**Line shape of inter-valence-band absorption from the heavy-hole band**

**Statement**

Hole energies are counted downward from the top of the valence band. A hole in the heavy band absorbs a photon of energy ħω and passes to a deeper band f, which is either the light-hole band (f = l) or the split-off band (f = s). For spherical parabolic bands, a momentum matrix element linear in the wave number k, and Boltzmann statistics, the absorption coefficient is

α_f = C_f p (ħω − Δ_f)^(3/2) / [ħω (k_B T)^(3/2)] × [exp(−E_h/k_B T) − exp(−E_f/k_B T)]   (1)

for ħω > Δ_f, and zero for ħω < Δ_f. Here Δ_l = 0, Δ_s = Δ is the spin-orbit splitting, and

E_h = (ħω − Δ_f) m_f/(m_h − m_f),
E_f = Δ_f + (ħω − Δ_f) m_h/(m_h − m_f)   (2)

are the hole energies at which the transition starts and ends. The coefficient is

C_f = [4√π ħ e² b_f² μ_f / (n c ε₀ m₀²)] (μ_f/m_d)^(3/2)   (3)

with μ_f = m_h m_f/(m_h − m_f) and m_d = (m_h^(3/2) + m_l^(3/2))^(2/3).

*Heavy to light.* With Δ_l = 0, equation (1) becomes

α_l = C_l p (ħω)^(1/2) (k_B T)^(−3/2) [exp(−E_h/k_B T) − exp(−E_l/k_B T)],

where E_h = ħω m_l/(m_h − m_l) and E_l = ħω m_h/(m_h − m_l).

*Heavy to split-off.* The excess ħω − Δ replaces ħω in the resonance condition. The prefactor is then (ħω − Δ)^(3/2)/ħω, and the final energy E_s contains Δ.

**Premises and conventions**

SI units are used. e is the elementary charge, m₀ the free-electron mass, n the real refractive index, and α the attenuation coefficient of the intensity.

1. The hole energies are ħ²k²/2m_h in the heavy band and Δ_f + ħ²k²/2m_f in band f, with m_f < m_h. Each band is twofold degenerate.
2. Transitions are vertical: k is conserved.
3. Let P be the momentum operator and ê the polarization vector. The sum of |ê·P|² over the two heavy and two final states at k, averaged over the directions of k, is 2b_f²ħ²k². The number b_f does not depend on k.
4. The holes share one temperature T and one chemical potential. A state of hole energy E has the occupation F(E) = z exp(−E/k_B T).
5. p is the density of holes in the heavy and light bands together.
6. The light is a weak wave with vector potential ê A₀ cos ωt, treated to first order. The masses, Δ, b_f and n are constants.

**Proof**

*Step 1: resonance.* Energy conservation for a vertical transition requires

Δ_f + ħ²k²/2m_f − ħ²k²/2m_h = ħω.

Since 1/m_f − 1/m_h = 1/μ_f, this reads ħ²k²/2μ_f = ħω − Δ_f. The left side is not negative, so there is no transition for ħω < Δ_f. Above this threshold the resonant wave number is

k₀ = [2μ_f(ħω − Δ_f)]^(1/2)/ħ.   (4)

The initial energy is ħ²k₀²/2m_h = (ħω − Δ_f) μ_f/m_h, and the final energy is Δ_f + (ħω − Δ_f) μ_f/m_f. Inserting μ_f gives equations (2). Their difference is E_f − E_h = ħω.

*Step 2: net rate.* The perturbation is (e/m₀)A₀ cos ωt ê·P. Its part that absorbs a photon has the amplitude eA₀/2m₀ times the matrix element of ê·P. Absorption needs a hole in the heavy state and none in the final state, which gives the weight F(E_h)[1 − F(E_f)]. Stimulated emission has the same squared matrix element and the weight F(E_f)[1 − F(E_h)]. The difference of the weights is F(E_h) − F(E_f). By Fermi's golden rule the net number of photons absorbed per volume and time is

W = (2π/ħ)(eA₀/2m₀)² S,

S = (2π)^(−3) ∫₀^∞ 4πk² dk · 2b_f²ħ²k² · δ(Δ_f + ħ²k²/2μ_f − ħω) · [F(ħ²k²/2m_h) − F(Δ_f + ħ²k²/2m_f)].

The angular average of premise 3 may be inserted because the delta function and the occupations depend on k through its magnitude alone.

*Step 3: absorption coefficient.* The electric field amplitude is ωA₀, so the intensity is ½ n c ε₀ ω² A₀². The absorbed power per volume is ħωW. Their ratio is

α_f = ħωW/(½ n c ε₀ ω² A₀²) = π e² S/(n c ε₀ m₀² ω).   (5)

*Step 4: integral over k.* The argument of the delta function has the slope ħ²k₀/μ_f at k₀. The integral of k⁴ times the delta function is therefore k₀⁴ μ_f/(ħ²k₀) = μ_f k₀³/ħ². The numerical factors combine to 4π · 2/(2π)³ = 1/π², so

S = (b_f² μ_f k₀³/π²) [F(E_h) − F(E_f)].

With equation (5) and premise 4,

α_f = [e² b_f² μ_f k₀³ z/(π n c ε₀ m₀² ω)] [exp(−E_h/k_B T) − exp(−E_f/k_B T)].   (6)

*Step 5: normalization.* A band of mass m with its top at zero hole energy contains the hole density

(1/π²) ∫₀^∞ k² z exp(−ħ²k²/2mk_B T) dk = 2z (m k_B T/2πħ²)^(3/2),

because ∫₀^∞ k² exp(−ak²) dk = √π/(4a^(3/2)). Adding the heavy and light bands and solving for z gives

z = (p/2) [2πħ²/(m_d k_B T)]^(3/2).   (7)

*Step 6: assembly.* From equations (4) and (7),

μ_f k₀³ z/π = 4√π p μ_f [μ_f(ħω − Δ_f)/(m_d k_B T)]^(3/2).

Inserting this in equation (6) and writing 1/ω = ħ/(ħω) gives equation (1) with the coefficient (3). ∎

The powers of the photon energy can be read from the steps. The squared matrix element contributes k₀², the density of vertical transitions contributes k₀, and the conversion from rate to absorption coefficient contributes 1/ω. For Δ_f = 0 the product varies as ω^(3/2)/ω = ω^(1/2).

**Temperature dependence**

Since E_f = E_h + ħω, the bracket in equation (1) equals exp(−E_h/k_B T)[1 − exp(−ħω/k_B T)]. Differentiation at fixed p and ω gives

d ln α_f/d ln T = E_h/k_B T − 3/2 − (ħω/k_B T)/[exp(ħω/k_B T) − 1].   (8)

The first term comes from the thermal population of the initial state. The second comes from the spreading of a fixed number of holes over more states. The third comes from the difference between absorption and stimulated emission.

**Illustration: heavy to split-off transitions in a model InGaAsP laser layer**

The vacuum wavelength is 1550 nm, the temperature 300 K and the hole density p = 10¹⁸ cm⁻³. The layer is a model with these assumed parameters: Δ = 0.3 eV, m_h = 0.5 m₀, m_l = 0.06 m₀, m_s = 0.12 m₀, b_s = 2 and n = 3.5.

| Quantity | Value |
|---|---|
| Photon energy ħω | 0.800 eV |
| Excess ħω − Δ | 0.500 eV |
| μ_s/m₀ | 0.158 |
| Resonant wave number k₀ | 1.44 nm⁻¹ |
| Initial hole energy E_h | 0.158 eV |
| Final hole energy E_s | 0.958 eV |
| Thermal energy k_B T | 25.9 meV |
| Factor z, equation (7) | 0.108 |
| Bracket in equation (1) | 0.00223 |

Equation (1) then gives

α_s = 3.61 cm⁻¹

for the loss that this transition causes in light travelling through the model layer.

Equation (8) gives d ln α_s/d ln T = 4.61. The positive sign means that, at fixed hole density and wavelength, this loss increases with temperature at 300 K: the growing population at E_h outweighs the two negative terms.

The photon energy ħω is varied in the plot of α_s from equation (1) for three temperatures, with p = 10¹⁸ cm⁻³ and the layer parameters above held fixed. The absorption sets in at ħω = Δ, passes through a maximum and falls off as the initial state moves deeper into the heavy band. With increasing temperature the loss decreases just above the threshold but increases in the high-energy tail, where the vertical line marks the photon energy of the illustration.

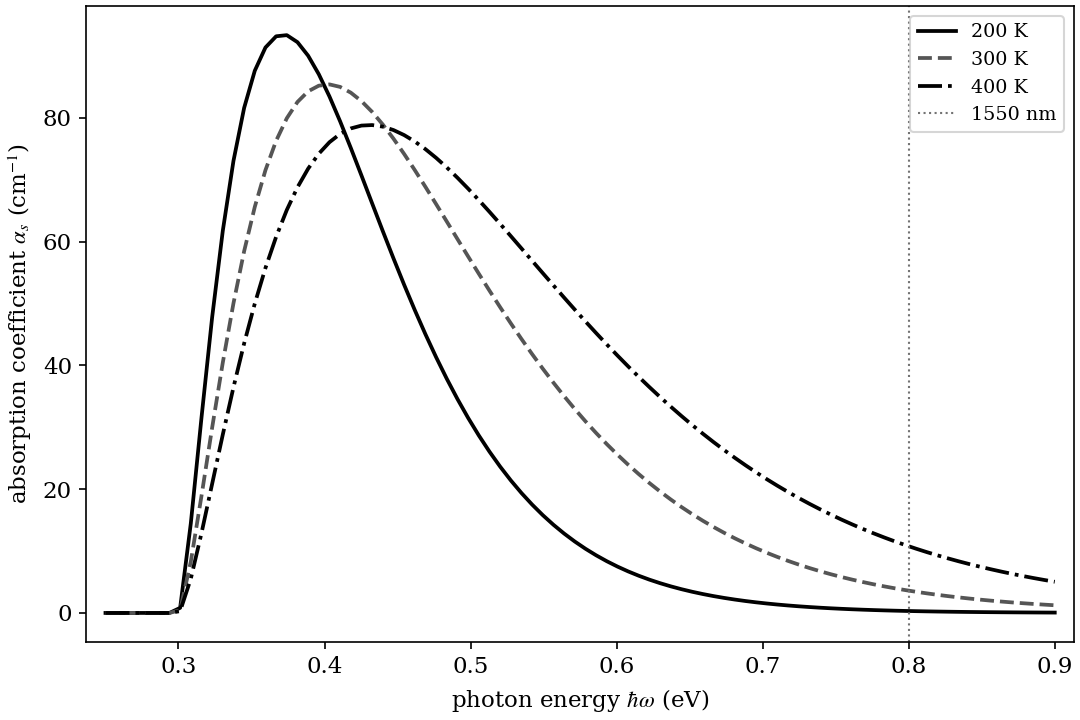

